# Square-root reciprocity failure in radical photopolymer resists

A resist obeys **reciprocity** when its response depends on the intensity $I$ and the exposure time $t$ through the dose $D=It$ alone. Let $t_c$ and $D_c=It_c$ be the time and the dose that bring the resist to a fixed conversion, and define the dose exponent

$$m=\frac{d\ln D_c}{d\ln I}.$$

Reciprocity means $m=0$. The general statement for a radical resist is this: if radicals are made in proportion to $I$, are destroyed in pairs and have a steady concentration, the polymerization rate varies as $I^{1/2}$. Then $t_c\propto I^{-1/2}$, $D_c\propto I^{1/2}$ and $m=1/2$. The two-variable model below gives the same exponent in closed form without assuming a steady concentration.

## The two-variable model

The system is a model of a negative-tone polyimide precursor that carries methacrylate side groups, contains a photoinitiator and is exposed at $\lambda$ = 365 nm. Its variables are the molar concentration $R$ of radicals and the molar concentration $M$ of unreacted methacrylate double bonds. With $M_0$ the initial value of $M$, the conversion $X$ and its logarithmic measure $u$ are

$$X=1-\frac{M}{M_0},\qquad u=-\ln(1-X).$$

The premises are:

1. **One volume element.** It is well mixed, has a fixed temperature and exchanges no matter with its surroundings. The intensity $I$ inside it is constant during the exposure.
2. **Constant source.** The initiator has a fixed absorption coefficient $a$ (natural-logarithm convention), so it neither bleaches nor runs out. Each photon it absorbs yields on average $\phi$ pairs of chain-starting radicals.
3. **Propagation.** Double bonds are consumed at the rate $k_pMR$ and in no other way. This step leaves the number of radicals unchanged.
4. **Pairwise termination.** Termination events occur at the rate $k_tR^2$ per volume, and each removes two radicals. There is no other radical loss.
5. **Constant coefficients.** All radicals share the same $k_p$ and $k_t$, which are constants.
6. **Start and readout.** At $t=0$, $R=0$ and $X=0$. Conversion is read at the instant the light goes off, and the element counts as insoluble once $X$ reaches a threshold $X_c$.

Photons of energy $hc/\lambda$ are absorbed at the rate $aI\lambda/(hc)$ per volume. The molar rate of radical generation is therefore

$$G=gI,\qquad g=\frac{2\phi a\lambda}{N_Ahc},\tag{1}$$

where $h$ is Planck's constant, $c$ the speed of light and $N_A$ Avogadro's constant. The rate equations are

$$\frac{dR}{dt}=G-2k_tR^2,\qquad \frac{dM}{dt}=-k_pMR.\tag{2}$$

Since $u=-\ln(M/M_0)$, the second equation is equivalent to $du/dt=k_pR$. Conversion is thus fixed by the time integral of the radical concentration.

## Closed-form solution

### Radicals

Generation and termination balance at the plateau concentration $R_s$. Dividing $R_s$ by the generation rate gives the mean lifetime $\tau$ of a radical on the plateau:

$$R_s=\sqrt{\frac{G}{2k_t}},\qquad \tau=\frac{R_s}{G}=\frac{1}{\sqrt{2k_tG}}.\tag{3}$$

With $r=R/R_s$ and $\theta=t/\tau$, the first of equations (2) becomes $dr/d\theta=1-r^2$. Separating variables and using $r(0)=0$ gives $\operatorname{artanh}r=\theta$, that is

$$R(t)=R_s\tanh\frac{t}{\tau}.\tag{4}$$

### Conversion

The integral of $\tanh\theta$ is $\ln\cosh\theta$, so $u=k_pR_s\tau\ln\cosh\theta$. By (3), $R_s$ rises as $I^{1/2}$ and $\tau$ falls as $I^{-1/2}$, and their product $R_s\tau=1/(2k_t)$ does not contain the intensity. Hence

$$u=\kappa\ln\cosh\frac{t}{\tau},\qquad X=1-\left(\cosh\frac{t}{\tau}\right)^{-\kappa},\qquad \kappa=\frac{k_p}{2k_t}.\tag{5}$$

The intensity enters (5) through $\tau$ and nowhere else. Conversion curves taken at different intensities therefore coincide when plotted against $t\sqrt I$.

### Time and dose to threshold

Put $u_c=-\ln(1-X_c)$. Equation (5) reaches the threshold at the reduced time

$$\theta_c=\operatorname{arcosh}\left(e^{u_c/\kappa}\right),\tag{6}$$

a pure number that is independent of $I$. With $t_c=\theta_c\tau$,

$$t_c=\frac{\theta_c}{\sqrt{2k_tgI}},\qquad D_c=\theta_c\sqrt{\frac{I}{2k_tg}}.\tag{7}$$

Under premises 1 to 6, $m=1/2$ is therefore exact for every intensity and every threshold $0<X_c<1$. Four times the intensity halves the exposure time and doubles the dose. The quantity that stays constant at threshold is $It_c^2$.

Substituting $t=D/I$ in (5) gives the conversion produced by a prescribed dose:

$$X(D,I)=1-\left[\cosh\left(D\sqrt{\frac{2k_tg}{I}}\right)\right]^{-\kappa}.\tag{8}$$

At fixed $D$ the argument of the hyperbolic cosine falls as $I$ rises, so the same dose delivered faster converts fewer double bonds.

### Where the extra dose goes

The amount of radicals generated per volume is $Gt=gD$, so the photochemical step itself obeys reciprocity. The mean number of double bonds converted per radical generated up to threshold is

$$\bar\nu=\frac{M_0X_c}{gD_c}\propto I^{-1/2}.\tag{9}$$

By (9), brighter light converts fewer double bonds per radical generated. More radicals, and hence more photons, are then needed for the same conversion.

## Numbers

All material parameters in this table are assumed round values, so the results describe the model and not a particular formulation.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Initiator absorption coefficient | $a$ | 200 cm⁻¹ |
| Radical pairs per absorbed photon | $\phi$ | 0.1 |
| Propagation coefficient | $k_p$ | 1 m³ mol⁻¹ s⁻¹ |
| Termination coefficient | $k_t$ | 10 m³ mol⁻¹ s⁻¹ |
| Initial double-bond concentration | $M_0$ | 3000 mol m⁻³ |
| Threshold conversion | $X_c$ | 0.5 |

The photon energy is 3.40 eV, and (1) gives $g$ = 0.0122 mol J⁻¹ m⁻¹. The dimensionless constants are $\kappa$ = 0.0500, $u_c$ = 0.693 and $\theta_c$ = 14.56.

Equations (3), (7) and (9) give the following values at four intensities. The last column is the conversion (8) reached when every exposure receives the same dose, 29.5 mJ/cm², which is the threshold dose at 10 mW/cm².

| $I$ (mW/cm²) | $R_s$ (mol/m³) | $\tau$ (s) | $t_c$ (s) | $D_c$ (mJ/cm²) | $\bar\nu$ | $X$ at fixed dose |
|---|---|---|---|---|---|---|
| 1 | 0.0781 | 0.640 | 9.32 | 9.32 | 1320 | 0.896 |
| 10 | 0.247 | 0.202 | 2.95 | 29.5 | 417 | 0.500 |
| 100 | 0.781 | 0.0640 | 0.932 | 93.2 | 132 | 0.178 |
| 1000 | 2.47 | 0.0202 | 0.295 | 295 | 41.7 | 0.0400 |

Each tenfold step in intensity divides the time by 3.16 and multiplies the dose by the same factor. A dose that just cures the model resist at 10 mW/cm² leaves it below threshold at 100 mW/cm², where the conversion is 0.178 instead of 0.5.

## Comparison with the general statement

### The steady-state result

The general statement sets $dR/dt=0$ from the start, so that $R=R_s$ throughout the exposure. The polymerization rate is then

$$-\frac{dM}{dt}=k_pM\sqrt{\frac{gI}{2k_t}},\tag{10}$$

which is the square-root rate law. It integrates to $u=k_pR_st$, and the time to threshold is

$$t_{ss}=\frac{u_c}{k_pR_s}=\frac{u_c}{\kappa}\,\tau.\tag{11}$$

To compare this with (7), use $\operatorname{arcosh}e^y=y+\ln\left(1+\sqrt{1-e^{-2y}}\right)$ for $y>0$:

$$t_c-t_{ss}=\tau\ln\left(1+\sqrt{1-e^{-2u_c/\kappa}}\right).\tag{12}$$

The build-up of radicals thus delays the threshold by a time between $0$ and $\tau\ln2$. This delay scales as $I^{-1/2}$, just as $t_{ss}$ does, so the ratio $t_c/t_{ss}=\kappa\theta_c/u_c$ is the same at all intensities. The steady-state treatment gives the model's exponent with a smaller prefactor, and the ratio of the prefactors tends to 1 as $u_c/\kappa\to\infty$.

With the assumed parameters at 10 mW/cm², $t_{ss}$ = 2.81 s and $t_c$ = 2.95 s. Their ratio $t_c/t_{ss}$ is 1.05.

In the opposite limit $k_t\to0$ no plateau is reached. Then $R=Gt$, equation (5) reduces to $u=k_pGt^2/2$, and $t_c=\sqrt{2u_c/(k_pgI)}$ again varies as $I^{-1/2}$. Finding $m=1/2$ from conversions read at the end of illumination therefore does not by itself establish a steady state.

### Coefficients that change during cure

The exponent survives without constant coefficients. Replace premise 5 by letting $k_p$ and $k_t$ be positive continuous functions of $u$ that have no separate dependence on $I$ or $t$. Because $R>0$ for $t>0$, $u$ rises monotonically and can serve as the independent variable:

$$\frac{dR}{dt}=k_pR\frac{dR}{du}=\frac{k_p}{2}\frac{d(R^2)}{du}.$$

The radical equation in (2) is now linear in $R^2$. Writing $R^2=G\,w(u)$ removes $G$ from it:

$$\frac{dw}{du}=\frac{2}{k_p(u)}\left[1-2k_t(u)\,w\right],\qquad w(0)=0.\tag{13}$$

Neither this equation nor its initial condition contains $I$. At a given conversion, $R$ and the polymerization rate are therefore proportional to $I^{1/2}$. Integrating $dt=du/(k_pR)$ gives

$$t_c=\frac{1}{\sqrt{gI}}\int_0^{u_c}\frac{du}{k_p(u)\sqrt{w(u)}}.\tag{14}$$

The integral converges, because $w$ starts linearly in $u$ and stays positive afterwards. It is independent of $I$, so $m=1/2$ for any such pair of functions. For constant coefficients, $w=(1-e^{-2u/\kappa})/(2k_t)$ and (14) returns (7).

### A film of finite thickness

Treat a film as a stack of independent elements with no reflections and with the initiator as its sole absorber. If $I$ now denotes the intensity just inside the top surface, the Beer–Lambert law gives $Ie^{-az}$ at depth $z$. Inserting this local intensity in the time $t_c$ of (7), and multiplying by $I$, gives the surface dose that cures depth $z$:

$$D_c(z)=D_c(0)\,e^{az/2}.\tag{15}$$

Attenuation changes the prefactor and leaves $m=1/2$. At a depth of 10 µm the factor $e^{az/2}$ is 1.11.

## Changing the loss law or the readout

### Termination of another order

Replace premise 4 by a loss rate $k_nR^n$ with $n>0$, keep the coefficients constant, and assume a steady state. Then $R_s=(gI/k_n)^{1/n}$ and $D_c=Iu_c/(k_pR_s)$, so

$$m=1-\frac1n.\tag{16}$$

First-order loss gives reciprocity, and pairwise loss gives $m=1/2$. The order $n=2$ is the one for which the plateau exponent (16) equals the exponent $1/2$ found above for build-up without termination.

Now let a first-order loss $k_1R$ act alongside pairwise termination. The steady state satisfies $gI=k_1R_s+2k_tR_s^2$, whose positive root is

$$R_s=\frac{k_1}{4k_t}\left(\sqrt{1+I/I_\times}-1\right),\qquad I_\times=\frac{k_1^2}{8k_tg}.\tag{17}$$

Logarithmic differentiation of $D_c=Iu_c/(k_pR_s)$ gives

$$m=\frac12\left(1-\frac{1}{\sqrt{1+I/I_\times}}\right).\tag{18}$$

For $I\ll I_\times$ the exponent tends to zero and the dose tends to the constant $k_1u_c/(k_pg)$. For $I\gg I_\times$ the exponent tends to $1/2$.

An assumed $k_1$ = 10 s⁻¹ gives $I_\times$ = 10.2 mW/cm² and a low-intensity dose of 56.8 mJ/cm². At the four intensities of the table, in ascending order, $m$ is 0.023, 0.14, 0.35 and 0.45.

### Reaction after the light goes off

Return to premises 1 to 5, but read the conversion after a fixed dark time $t_d$. An exposure of reduced length $\theta$ leaves the radical concentration $R_e=R_s\tanh\theta$. With $G=0$, equation (2) gives $R=R_e/(1+2k_tR_et')$ at a time $t'$ after the exposure. Integrating $k_pR$ over the dark time adds $\kappa\ln(1+2k_tR_et_d)$ to $u$. Since $2k_tR_s=1/\tau$, the total is

$$u=\kappa\ln\left(\cosh\theta+b\sinh\theta\right),\qquad b=\frac{t_d}{\tau}.\tag{19}$$

Setting $u=u_c$ gives a quadratic equation in $e^\theta$. Its root with $\theta>0$ is

$$\theta_d=\ln\frac{Q+\sqrt{Q^2+b^2-1}}{1+b},\qquad Q=e^{u_c/\kappa},\tag{20}$$

which reduces to (6) for $b=0$. The threshold dose is $D_c=I\tau\theta_d$.

The right side of (19) increases with both $\theta$ and $b$, so $\theta_d$ falls as $b$ grows. At fixed $t_d>0$, $b$ grows as $I^{1/2}$. The dose therefore rises more slowly than $I^{1/2}$, and $m<1/2$.

For $t_d$ = 60 s the threshold dose is 17.9 mJ/cm² at 10 mW/cm² and 133 mJ/cm² at 1000 mW/cm². The mean exponent between these two intensities is 0.435, compared with $1/2$ when the conversion is read at the end of illumination.

How far do the loss law and the readout move the threshold dose from the square-root law? The plot shows $D_c$ against $I$ for $X_c$ = 0.5 and the other assumed parameters, on logarithmic axes where the slope is $m$ and (7) is a straight line of slope $1/2$. An added first-order loss with $k_1$ = 10 s⁻¹ flattens the steady-state dose toward 56.8 mJ/cm² below $I_\times$, restoring reciprocity, whereas a dark time of 60 s lowers the dose throughout and reduces the slope only slightly.

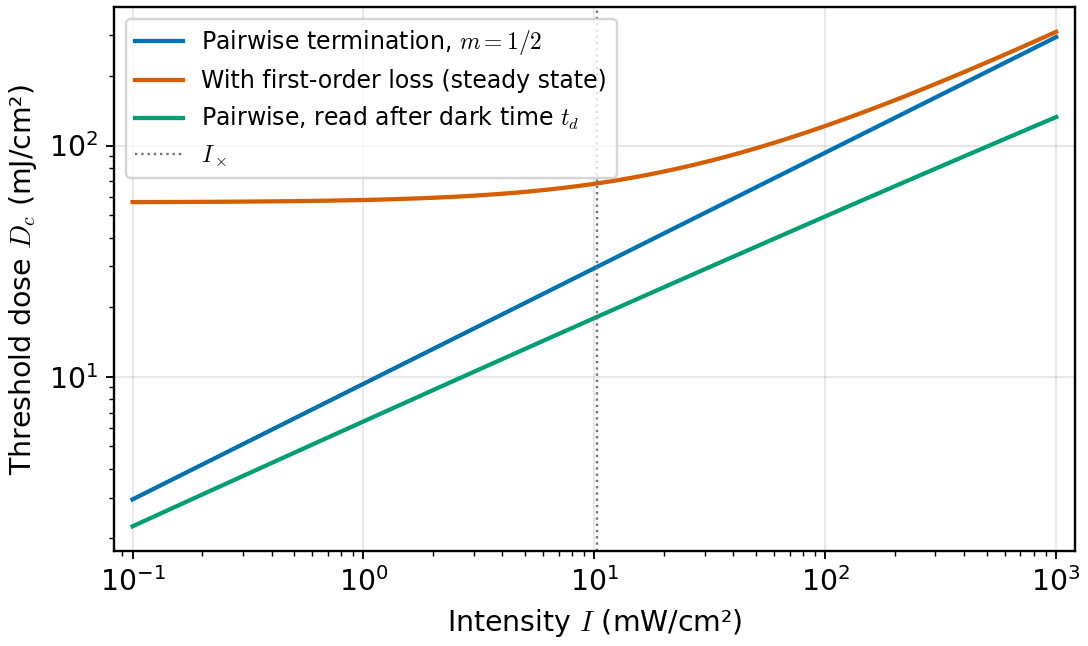

